Lecturer: A row decoder turns n address bits into 2^n word lines. Its bits are split into two groups, of k and n − k bits. Each group is fully predecoded, and each word-line gate takes one predecode line from each group. I won't tell you k or n. Find them, and the wire loads, from capacitance data.

The data are made up for this exercise. Capacitances are in units of a reference inverter's input capacitance. The driven gates on a line all have input capacitance c, set exactly to two values, and the wire load stays fixed when c changes. Both lines belong to the k-bit group, and an address line carries one polarity, true or complement.

c = 2.0: address line load 14, predecode line load 38
c = 4.6: address line load 25, predecode line load 59

Loads include wires and gate inputs, rounded to whole units, so each reading is off by at most δ = 0.5.

Student: Branching effort is total load over the load on the path. At the smaller c I multiply the two ratios and get 133.

Lecturer: Do the same at the larger c.

Student: 69.7. The same decoder gives two answers?

Lecturer: You mixed wires into the ratio. Let me count gate inputs alone as branching and keep the wire load w as a separate term. With m equal gates on a line, the load is

C = w + m c,

and the branching effort of that line is m c/c = m. The slope between two readings gives m:

s = (C₂ − C₁)/(c₂ − c₁).

Student: Then the address line has slope 4.23 and the predecode line 8.08. You can't have a fraction of a gate.

Lecturer: Carry the rounding through. If the readings are off by e₁ and e₂, the slope is off by (e₂ − e₁)/(c₂ − c₁). The worst case has opposite signs, so

|error of s| ≤ 2δ/(c₂ − c₁) = 0.385.

Student: So the address line has between 3.85 and 4.62 gates, and the predecode line between 7.69 and 8.46. The whole numbers in those ranges are 4 and 8.

Lecturer: Now relate them to the grouping. How many predecode gates does one address line enter?

Student: There are 2^k codes in its group, and half contain that polarity of the bit. That makes 2^(k−1) = 4, so k = 3.

Lecturer: And a predecode line fixes k bits, leaving n − k free. It enters 2^(n−k) word-line gates.

Student: That is 8, so n − k = 3 and n = 6. Two groups of three. But a flat decoder would hang 32 gates on each address line, and here I see 4. Predecoding has cut the branching.

Lecturer: It has cut the first factor. Branching effort along a path is the product over its nodes:

B = 2^(k−1) · 2^(n−k) = 2^(n−1).

The k cancels. Here B = 4 · 8 = 32, the same as in the flat decoder. An inverter placed in series is the only gate on the node that feeds it, so that node contributes a factor 1.

Student: What if I predecode in several levels?

Lecturer: Suppose a level combines disjoint groups and forms all their codes, so that k fixed bits become r fixed bits. Each line then enters 2^(r−k) gates. The exponents along the path add up to (k − 1) + (r − k) + (n − r) = n − 1, and further levels cancel in the same way.

Student: Then the product of my slopes should give n without knowing k. It comes out as 34.2, though, not a power of two.

Lecturer: Carry the errors again. Both slopes are positive, so the product is smallest at the two lower ends and largest at the two upper ends: from 29.6 to 39.1. Since n = 1 + log₂B, n lies between 5.89 and 6.29.

Student: So n = 6. And the product can't tell me k, because each k gives the same B. I need a separate slope for that.

Lecturer: Exactly. Now the wires.

Student: I extend the straight line to c = 0. For the address line, w = 5.54.

Lecturer: With what error? That intercept is (c₂C₁ − c₁C₂)/(c₂ − c₁), so its error can reach δ(c₁ + c₂)/(c₂ − c₁) = 1.27. But you now know m. Average C − m c over the two readings, and the error is (e₁ + e₂)/2, at most δ.

The load readings are set here against the model C = w + m c, with m held at 4 for the address line and 8 for the predecode line, and each w taken from that average. Both sets of readings lie close to the model. The predecode load rises more steeply with c and also starts higher at c = 0, where only the wire load is left.

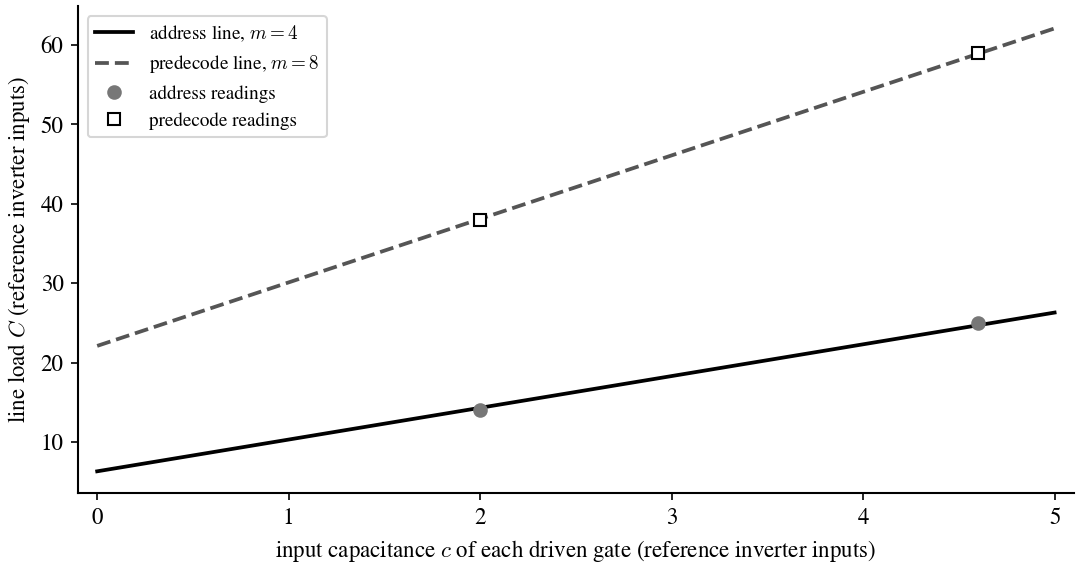

Student: That gives w = 6.30 ± 0.5 for the address line and 22.1 ± 0.5 for the predecode line. Put back into the model, they give loads of 14.3, 24.7, 38.1 and 58.9, which round to your data. But if B never changes, why group at all?

Lecturer: Look at logical effort, a gate's input capacitance relative to an inverter of equal drive. Assume p-devices need twice the n-device width for equal resistance. A j-input NAND then has effort (j + 2)/3, because its j series n-devices are each j times wider. With inverters of effort 1 in between, a flat 6-input NAND path has 8/3, while your 3-input and 2-input NANDs give 5/3 · 4/3 = 20/9. Here, grouping three and three lowers that factor and leaves B at 32.